Appendix: Smear inversion for a shutterless frame-transfer CCD

A frame-transfer charge-coupled device without a shutter collects light while its charge packets move to the store. Each packet therefore carries charge from every row of its column. For a static scene this mixing is a linear map with a closed inverse, derived here for one column.

1. Premises and conventions

The image area has N ≥ 2 rows, numbered from 1, next to the store, to N, farthest from it. The store is shielded from light, has at least N rows, and is read out and emptied before the next transfer begins.

(a) A frame transfer consists of N shifts, separated by equal intervals s. Each shift is instantaneous. It moves the packet in row j to row j − 1, moves the packet in row 1 into the store, and puts an empty packet into row N.

(b) Between the last shift of one transfer and the first shift of the next, the packets rest for the time T. This defines the integration time T. Successive transfers use the same s.

(c) Row j generates and collects electrons at the rate Fⱼ, in electrons per unit time. The rate includes photogeneration and dark generation in that row. It is constant from the first shift of the transfer before the integration to the last shift of the transfer after it, and it is the same whether the packets rest or move.

(d) No charge is lost, left behind or exchanged between packets, and no packet saturates. The output is linear. Its offset and any charge added in the store have been subtracted.

The packet that rests in row i during the integration is called packet i. Its charge at readout, in electrons, is yᵢ. Until noise is introduced in section 7, yᵢ denotes the expected charge. Two sums over the column are needed:

S = Σⱼ Fⱼ,  Y = Σⱼ yⱼ,

where j runs from 1 to N.

2. The path of one packet

Number the shifts of each transfer k = 1, 2, …, N. The path of packet i has three parts.

Arrival. An empty packet put into row N by shift k undergoes the N − k later shifts of the same transfer. It ends in row N − (N − k) = k. Packet i is therefore the one created by shift i. After shift k, with k ≥ i, it has moved k − i rows and stands in row N − k + i. It stays there for the interval s that separates shift k from shift k + 1. As k runs from i to N − 1, the row number runs from N down to i + 1. Packet i thus spends one interval s in each row above i. For i = N this part is empty, because packet N is created by the last shift.

Rest. Shift N brings packet i to row i, where it remains for the time T.

Departure. In the next transfer, packet i stands in row i − k after shift k, as long as k ≤ i − 1. As k runs from 1 to i − 1, the row number runs from i − 1 down to 1, with one interval s in each row. Shift i then moves the packet into the store. For i = 1 this part is empty, because the first shift removes packet 1 from the image area.

The rows above i are visited before the integration and the rows below i after it. Together they are all the other rows, each visited once for the time s. The time that packet i spends in the image area is

(N − i)s + T + (i − 1)s = T + (N − 1)s.

The index i has cancelled, so all packets are exposed for the same total time. Call it

P = T + (N − 1)s.     (1)

P is also the repetition period of the frames. The N shifts of one transfer span N − 1 intervals s, and the rest T completes the cycle.

3. The forward equation

By premises (c) and (d), the charge of a packet is the sum, over the rows it visits, of the rate in that row times the time spent there. The path found above gives

yᵢ = T Fᵢ + s Σ(j ≠ i) Fⱼ.     (2)

The sum over the other rows equals S − Fᵢ. Inserting this and collecting the terms in Fᵢ gives

yᵢ = (T − s)Fᵢ + sS.     (3)

The second term is the same for every row of the column. Smear in a static scene is therefore a uniform pedestal sS, combined with a reduction of the effective integration time from T to T − s. The reduction arises because the pedestal already contains the contribution sFᵢ of the row itself.

4. The inversion

Equation (3) would give Fᵢ at once if S were known. The readings supply S through their sum. Summing equation (3) over the N rows gives

Y = (T − s)S + NsS = [T + (N − 1)s]S = PS.     (4)

This agrees with a direct count. At every moment between shifts, each image row holds one packet, so the whole column gathers charge at the rate S. In the periodic state, one frame carries away the charge gathered in one period P.

Since P > 0, equation (4) gives S = Y/P. Insert this into equation (3), subtract the pedestal, and divide by T − s, which requires T ≠ s:

Fᵢ = [yᵢ − sY/P]/(T − s),  P = T + (N − 1)s.     (5)

This is the smear inversion. For each column it requires one sum, and for each pixel one subtraction and one division.

5. Existence and uniqueness

The steps from (2) to (5) show that any set of rates satisfying the forward equation must have the form (5). There is therefore at most one solution. To show that (5) is a solution for any readings yᵢ, sum it over i:

Σᵢ Fᵢ = [Y − NsY/P]/(T − s) = Y(P − Ns)/[P(T − s)].

From equation (1), P − Ns = T − s, so the sum is Y/P. Substituting (5) and this sum into the right side of (3) gives

(T − s)Fᵢ + s Σⱼ Fⱼ = yᵢ − sY/P + sY/P = yᵢ.

The forward equation is satisfied, and the inversion is exact under premises (a) to (d).

The same conclusion follows from the matrix of the map. Let I be the N × N unit matrix and J the N × N matrix whose elements are all 1. Equation (3) reads y = AF with

A = (T − s)I + sJ.

A pattern of rates whose sum is zero is annihilated by J, so A multiplies it by T − s. Such patterns form a space of dimension N − 1. A uniform pattern is multiplied by N under J, so A multiplies it by T − s + Ns = P. The determinant is the product of these eigenvalues:

det A = (T − s)^(N−1) P.     (6)

It vanishes for T = s. In that case, every reading equals sS by equation (3), and two scenes with the same sum S cannot be told apart. For T ≠ s the inverse matrix is

A⁻¹ = [I − (s/P)J]/(T − s),     (7)

which is equation (5) in matrix form. From here on, T > s.

6. Consequences for the readings

Differences. Subtracting equation (3) for row k from that for row i removes the pedestal:

yᵢ − yₖ = (T − s)(Fᵢ − Fₖ).

Differences of rates within a column can thus be found without the column sum.

Lower bound. If all rates are non-negative, equation (3) gives yᵢ ≥ sS = sY/P. An expected charge below sY/P contradicts at least one of the premises or the sign of the rates.

Uncorrected estimate. Dividing a reading by T, as if there were no smear, gives by equation (2)

yᵢ/T = Fᵢ + (s/T)(S − Fᵢ).     (8)

The excess is s/T times the summed rate of the other rows. Relative to Fᵢ, it is larger for a weak row than for a strong row of the same column, because (S − Fᵢ)/Fᵢ = S/Fᵢ − 1 decreases as Fᵢ increases.

Residual offset. Suppose that every reading still contains the same offset b. The column sum then contains Nb, and equation (5) changes each rate by

[b − sNb/P]/(T − s) = b(P − Ns)/[P(T − s)] = b/P.     (9)

A uniform offset therefore appears as a uniform false rate b/P.

7. Noise of the corrected rates

Let the generation events in different rows be independent Poisson processes with rates Fⱼ. Let the readout add independent noise of zero mean and variance σ² to each packet, with σ in electrons. The measured charge is zᵢ, with expected value yᵢ. The estimate fᵢ follows from equation (5) with zᵢ in place of yᵢ and Σⱼ zⱼ in place of Y. Since (5) is linear, the expected value of fᵢ is Fᵢ.

Two packets never occupy the same row at the same time. Their charges therefore come from different rows or from disjoint time intervals of the same row, and are independent Poisson numbers. The variance of zᵢ is

vᵢ = yᵢ + σ².

Set a = s/P. By equation (7), the estimate fᵢ weights zᵢ with (1 − a)/(T − s) and every other reading with −a/(T − s). With V = Σⱼ vⱼ, the variance of fᵢ is

Var fᵢ = [(1 − a)²vᵢ + a²(V − vᵢ)]/(T − s)².

Because (1 − a)² − a² = 1 − 2a, this becomes

Var fᵢ = [(1 − 2a)vᵢ + a²V]/(T − s)².     (10)

The pedestal can also be taken from a row m whose rate Fₘ is zero. By equation (3), its expected charge is yₘ = sS, so (zᵢ − zₘ)/(T − s) is another estimate of Fᵢ for i ≠ m. Its variance is (vᵢ + vₘ)/(T − s)². This exceeds (10) by

[vₘ + 2a vᵢ − a²V]/(T − s)².

The bracket is positive, as follows. Since V = Y + Nσ² and aY = sS = yₘ,

a²V = a yₘ + a(aN)σ².

For T > s, equation (1) gives P > Ns, hence aN < 1 and a < 1. Therefore a²V ≤ a(yₘ + σ²) = a vₘ ≤ vₘ. The remaining term 2a vᵢ is positive whenever row i has a non-zero variance. Under these noise premises, the column sum then gives a smaller variance than a single dark row.

8. Numerical illustration

Consider a model spectrograph with N = 256 rows, a shift interval s = 5 µs and an integration time T = 5 ms. The spectrum is dispersed along the columns, so the row number labels the wavelength channel. In one column, an emission line covers 8 rows with an assumed expected charge of 50000 electrons each. The other 248 rows hold a weak continuum with an assumed expected charge of 1600 electrons each.

Step 1, period. Equation (1) gives

P = T + (N − 1)s = 6.275 ms,

of which the transfer takes 1.275 ms.

Step 2, column sum. Adding the charges of the two groups of rows gives

Y = 8 × 50000 + 248 × 1600 = 7.968 × 10⁵ electrons.

Step 3, pedestal. From equation (4), the summed rate is S = Y/P = 1.270 × 10⁸ electrons per second. The pedestal is

sS = sY/P = 634.9 electrons.

It makes up 39.7% of the reading in a continuum row and 1.3% of the reading in a line row.

Step 4, rates. Equation (5), with T − s = 4.995 ms, gives

F(continuum) = (1600 − 634.9)/(T − s) = 1.932 × 10⁵ electrons per second,

F(line) = (50000 − 634.9)/(T − s) = 9.883 × 10⁶ electrons per second.

Step 5, check. Inserting these rates into equation (2) for a continuum row gives a direct part TF = 966.1 electrons and a transfer part s(S − F) = 633.9 electrons. Their sum is the 1600 electrons from which the calculation started.

Step 6, effect of the correction. Dividing the readings by T without correction would overstate the continuum rate by 65.6% and the line rate by 1.2%. The line-to-continuum ratio of the rates is 51.2, while the ratio of the uncorrected readings is 31.2.

The line-to-continuum ratio of the uncorrected readings is plotted against the integration time T, with the rates of step 4, the numbers of rows and s = 5 µs held fixed. It is close to 1 when T is only slightly longer than s, and it approaches the ratio of the rates when T is long. At the integration time of the model, 5 ms, it is still well below that limit.

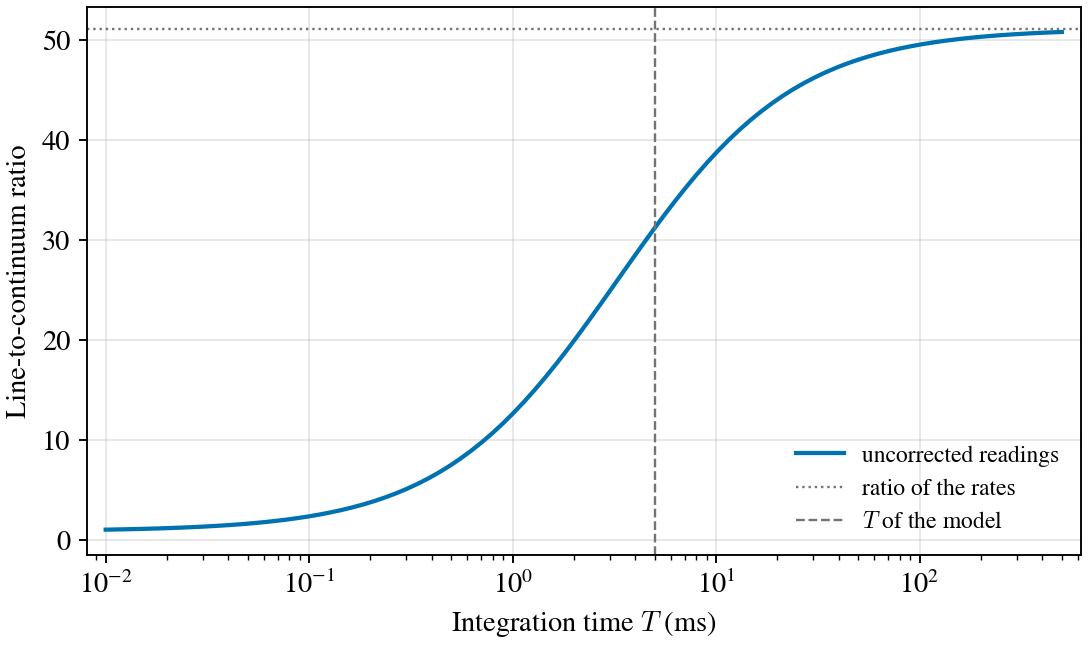

Step 7, noise. With an assumed readout noise σ = 5 electrons, equation (10) gives a standard deviation of 8070 electrons per second for the corrected continuum rate in one row, or 4.2% of that rate. The smear excess removed from the uncorrected estimate is 15.7 times this standard deviation.